Dear Clara,

Grain boundaries carry tracer far deeper into a nickel contact plate than the crystal does. The slope of a sectioned profile therefore measures the triple product $P=s\,\delta D_b$, where $s$ is the segregation factor, $\delta$ the boundary width and $D_b$ the boundary diffusivity. Below I pose this as an inverse problem for self-diffusion, solve it, and follow the errors of the data into the answer.

## The problem

Four polycrystalline nickel plates are held under a surface source that keeps the tracer concentration at $c_0$. The boundaries run normal to the surface, 100 µm apart. After the anneal, thin slices of equal thickness are taken at the depths $z_m=m\,a$ with $m=2,\dots,6$, and the activity of each slice is counted. The readings are made for this exercise and rounded as data are. Background is already subtracted.

| $T$ (K) | $t$ (s) | $a$ (µm) | $m=2$ | $m=3$ | $m=4$ | $m=5$ | $m=6$ |
|---|---|---|---|---|---|---|---|
| 900 | 1.44 × 10⁶ | 60 | 20300 | 5810 | 1650 | 440 | 107 |
| 1000 | 3.6 × 10⁵ | 40 | 29600 | 8120 | 2010 | 462 | 104 |
| 1100 | 7.2 × 10⁴ | 24 | 30400 | 7960 | 2040 | 470 | 106 |
| 1200 | 1.44 × 10⁴ | 14 | 19800 | 5850 | 1550 | 401 | 95 |

Each reading has an independent relative standard error $\sigma$ of 2 %. For the lattice diffusivity I use a model, $D=D_0e^{-Q/k_BT}$, with assumed $D_0$ = 10⁻⁴ m²/s and assumed $Q$ = 2.9 eV. The boundary width is assumed to be 0.5 nm. The tracer is the same element as the plate and mixes without preference, so $s=1$.

Find $P_0$ and $Q_b$ in $P=P_0e^{-Q_b/k_BT}$, with their errors. Since $D$ is assumed, the answers belong to this model of nickel.

## From the boundary to the mean profile

Let $y$ be the distance from one boundary and $c(y,z,t)$ the concentration in the grain. Two dimensionless groups set the regime:

$$\alpha=\frac{s\delta}{2\sqrt{Dt}},\qquad \beta=\frac{P}{2D\sqrt{Dt}}.$$

The premises are $\alpha\ll1$, $\beta\gg1$, $D_b\gg D$, and a boundary spacing much larger than $\sqrt{Dt}$. The natural depth scale will turn out to be $L=\sqrt{\beta Dt}$. Over that length, diffusion along $z$ inside the grain is weaker than the sideways motion by the factor $Dt/L^2=1/\beta$, so I drop it:

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial y^2}.$$

The tracer balance of the boundary slab, which loses material to both sides, is

$$s\delta\,\frac{\partial c}{\partial t}=P\,\frac{\partial^2c}{\partial z^2}+2D\,\frac{\partial c}{\partial y}\qquad(y=0).$$

Take the Laplace transform in time, with variable $p$. In the grain $\hat c\propto e^{-y\sqrt{p/D}}$, so the loss term becomes $-2\sqrt{pD}\,\hat c$. The storage term is $s\delta p\,\hat c$. At $p=1/t$ its ratio to the loss term is $\alpha$, and I drop it too. What remains is

$$P\,\frac{d^2\hat c}{dz^2}=2\sqrt{pD}\;\hat c,\qquad \hat c(0,z)=\frac{c_0}{p}\exp\left[-z\left(\frac{2\sqrt{pD}}{P}\right)^{1/2}\right].$$

A slice collects the tracer on both sides of the boundary. The integral over $y$ multiplies $\hat c(0,z)$ by $2\sqrt{D/p}$. Measuring $p$ in units of $1/t$ then gives the amount per unit boundary length and unit depth:

$$N(z,t)=2c_0\sqrt{Dt}\;f(w),\qquad w=\frac{z}{L}=\eta\,\beta^{-1/2},\quad \eta=\frac{z}{\sqrt{Dt}},$$

where $f(w)$ is the inverse transform of $p^{-3/2}\exp(-w\,p^{1/4})$ at unit time. The lateral mean is $\bar c=\rho N$, with $\rho$ the boundary length per unit area. So depth enters through $w$ alone, and the unknown factor in front drops out of any logarithmic slope.

For numbers we need $f$ as an integral. Two standard transforms, one for $e^{-w\sqrt q}$ with $q=\sqrt p$ and one for $p^{-3/2}e^{-u\sqrt p}$, combine to

$$f(w)=\int_0^\infty\frac{w\,e^{-w^2/4u}}{2\sqrt\pi\,u^{3/2}}\left[\frac{2}{\sqrt\pi}e^{-u^2/4}-u\,\mathrm{erfc}\frac u2\right]du .$$

## The slope and the Le Claire relation

Now plot $\ln f$ against $w^{6/5}$. Between neighbours in the sequence $w$ = 2.2, 3.3, 4.4, 5.5, 6.6 the negative slopes are 0.782, 0.768, 0.763 and 0.762. The curve is nearly straight in this window, and Le Claire's constant $A$ = 0.78 describes it:

$$-\frac{d\ln\bar c}{d\,w^{6/5}}\simeq A .$$

Write $g=-d\ln\bar c/dz^{6/5}$ for the measured slope. Because $z^{6/5}=w^{6/5}(\beta Dt)^{3/5}$, we have $g=A\,(\beta Dt)^{-3/5}$. Since $\beta Dt=\tfrac12P\sqrt{t/D}$, solving for $P$ gives

$$P=s\,\delta D_b=2\sqrt{\frac Dt}\left(\frac Ag\right)^{5/3}.$$

The numerical prefactor of $\sqrt{D/t}\;g^{-5/3}$, twice $A^{5/3}$, is 1.322. This is the Le Claire relation for a constant source.

A straight-line fit to $f$ at the five values of $w$ above gives a slope of 0.767 instead of 0.78. In this window the relation therefore returns a $P$ that is too high by 2.8 %. I keep Le Claire's constant for the first pass and remove this bias at the end.

**If you use a thin source.** The negative depth derivative of the constant-source solution obeys the same linear equations. At the surface $c$ is constant in $y$ and $t$, so $\partial^2c/\partial z^2=0$ there, and the derivative field has no flux through the surface. It starts as $c_0\,\delta(z)$, with $\delta(z)$ the Dirac function. It is thus the solution for a deposited thin layer, and its mean profile follows $-f'(w)$. Over the same five values of $w$ the fitted slope is 0.742, and the prefactor becomes 1.22. A thin-source prefactor of 1.308 corresponds to a slope of 0.775. The local slope of $\ln(-f')$ comes close to that deeper in the tail, with 0.773 at $w$ = 13. Used in the present window, that prefactor would raise $P$ by 7.5 %.

The thin-source curve lies below the constant-source curve at every depth shown. Plotted against $w$ are the negative local slopes of $\ln(-f')$ and $\ln f$ with respect to $w^{6/5}$, with a horizontal line at Le Claire's $A$ = 0.78 and vertical lines at the ends of the sampled window, $w$ = 2.2 and 6.6. Within that window the constant-source slope falls through $A$, which is why one constant can serve there only approximately.

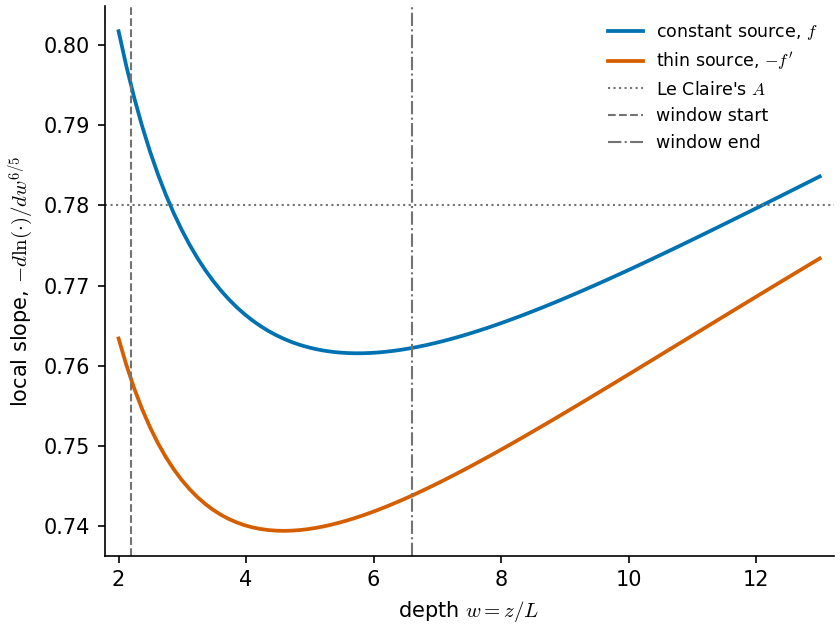

## Inferring the triple product

Let $x_m=m^{6/5}$, $\bar x$ their mean and $S=\sum_m(x_m-\bar x)^2$, which is 24.8. The least-squares slope of the log readings $\ln I_m$ is, with its sign reversed,

$$G=-\sum_m v_m\ln I_m,\qquad v_m=\frac{x_m-\bar x}{S}.$$

It is a pure number and equals $g\,a^{6/5}$. The relation becomes

$$P=2\sqrt{\frac Dt}\;a^2\left(\frac AG\right)^{5/3}.$$

| $T$ (K) | $G$ | $P$ (m³/s) | error of $P$ (%) | $\beta$ | $a/L$ |
|---|---|---|---|---|---|
| 900 | 0.830 | 4.10 × 10⁻²² | 0.81 | 3.91 × 10⁵ | 1.05 |
| 1000 | 0.900 | 2.07 × 10⁻²¹ | 0.74 | 1.44 × 10⁴ | 1.13 |
| 1100 | 0.899 | 7.71 × 10⁻²¹ | 0.74 | 1220 | 1.13 |
| 1200 | 0.849 | 2.31 × 10⁻²⁰ | 0.79 | 179 | 1.07 |

The error column is derived in the next section. First check the premises against the inferred values.

- The smallest $\beta$, at 1200 K, is 179.
- The largest $\alpha$, at 900 K, is 0.0027.
- The longest $\sqrt{Dt}$, at 1200 K, is 0.976 µm, far below the boundary spacing.
- The step $a/L$ stays near the value 1.1 with which I sampled $f$.
- The direct lattice profile is $\mathrm{erfc}(z/2\sqrt{Dt})$. Its argument is at least 14.3 at the depths used, so I have left it out.

The same check tells you why I did not ask for a plate at 700 K. Even with the longest anneal of the table, the model gives $\sqrt{Dt}$ = 0.436 nm there. That is less than $\delta$, and $\alpha$ is no longer small.

Next comes the Arrhenius line. Put $b_i=1/k_BT_i$, with mean $\bar b$ and $S_b=\sum_i(b_i-\bar b)^2$. An equally weighted fit gives

$$Q_b=-\frac1{S_b}\sum_i(b_i-\bar b)\ln P_i,\qquad \ln P_0=\frac14\sum_i\ln P_i+Q_b\,\bar b ,$$

with $P$ in a fixed unit inside the logarithms. The result is $Q_b$ = 1.25 eV and $P_0$ = 4.10 × 10⁻¹⁵ m³/s. Replacing $A$ by the fitted slope of $f$ multiplies every $P_i$ by the same factor. It leaves $Q_b$ alone and changes the prefactor to $P_0$ = 3.99 × 10⁻¹⁵ m³/s.

## How the errors travel

**Counting.** A relative error $\epsilon_m$ in a reading shifts $G$ by $-v_m\epsilon_m$. The errors are independent and $\sum_mv_m^2=1/S$, so the standard error of $G$ is $\sigma/\sqrt S$. From $P\propto G^{-5/3}$,

$$\frac{\sigma_P}{P}=\frac53\,\frac{\sigma}{G\sqrt S}.$$

These are the errors in the table. Call them $\sigma_i$. The Arrhenius formulas are linear in $\ln P_i$, hence

$$\sigma_{Q_b}^2=\sum_i\left[\frac{b_i-\bar b}{S_b}\right]^2\sigma_i^2,\qquad \sigma_{\ln P_0}^2=\sum_i\left[\frac14-\frac{\bar b\,(b_i-\bar b)}{S_b}\right]^2\sigma_i^2 .$$

**Thermometer.** Suppose a plate sat at $T$ but you recorded $T+\tau$. You would insert too large a $D$, which raises the inferred $\ln P$ by $Q\tau/2k_BT^2$. You would also plot the point at too high a temperature, where the true line lies higher by $Q_b\tau/k_BT^2$. The net offset from the line is

$$\Delta\ln P=\left(\frac Q2-Q_b\right)\frac{\tau}{k_BT^2}.$$

The two effects oppose each other. In this model $Q/2-Q_b$ is 0.20 eV, less than a quarter of $Q_b$. I assume independent thermometer errors of 3 K and put these offsets in the place of $\sigma_i$.

**Lattice data.** Because $P\propto\sqrt D$, an error $\Delta Q$ in the lattice activation energy multiplies $P_i$ by $e^{-b_i\Delta Q/2}$. The fit then returns

$$\Delta Q_b=\tfrac12\,\Delta Q,\qquad \Delta\ln P_0=\tfrac12\,\Delta\ln D_0 .$$

Take an assumed error of 0.1 eV in $Q$ at fixed $D_0$.

| Source | error of $Q_b$ (eV) | error of $\ln P_0$ |
|---|---|---|
| counting | 0.0033 | 0.037 |
| thermometer | 0.0030 | 0.032 |
| lattice energy $Q$ | 0.050 | none |

The lattice term exceeds the other two together. With these errors, counting longer would hardly sharpen $Q_b$, whereas halving the error of $Q$ would nearly halve the error of $Q_b$.

**Depth scale.** Depths are measured on the cold plate, while diffusion took place in the hot one. Since $P\propto a^2$, a stretch of the depths by $1+\epsilon$ raises $P$ by $(1+\epsilon)^2$. The compiled linear expansion of nickel is 13.4 ppm/K at 293 K (Kaye and Laby Online). Held constant up to 1200 K as a model assumption, it raises $P$ there by 2.4 %. I have not applied this correction.

## Closing the loop

An inverse problem deserves a forward test. Put the bias-corrected $P_0$ and $Q_b$ back into the integral for $f$, without the Le Claire straight line. At 1000 K the model predicts that the deepest slice holds 0.00344 times the activity of the shallowest one. Your table has 0.00351.

The solution, then, for the assumed lattice diffusivity:

- $Q_b$ = 1.25 eV, with a standard error of 0.0044 eV from counting and thermometer, and a further 0.050 eV if $Q$ is uncertain as assumed.
- $P_0$ = 3.99 × 10⁻¹⁵ m³/s, with a standard error of 0.049 in $\ln P_0$ from the same two sources.
- With $s=1$ and the assumed width, $D_b$ at 1000 K is 4.01 × 10⁻¹² m²/s, against a lattice value of 2.42 × 10⁻¹⁹ m²/s.

Extended to 700 K, the line gives $P$ = 4.00 × 10⁻²⁴ m³/s. A lattice energy higher by 0.1 eV at fixed $D_0$ would lower that figure by a factor of 2.29. So if you have a free week at the furnace, spend it on $D$.

With warm regards,

Anton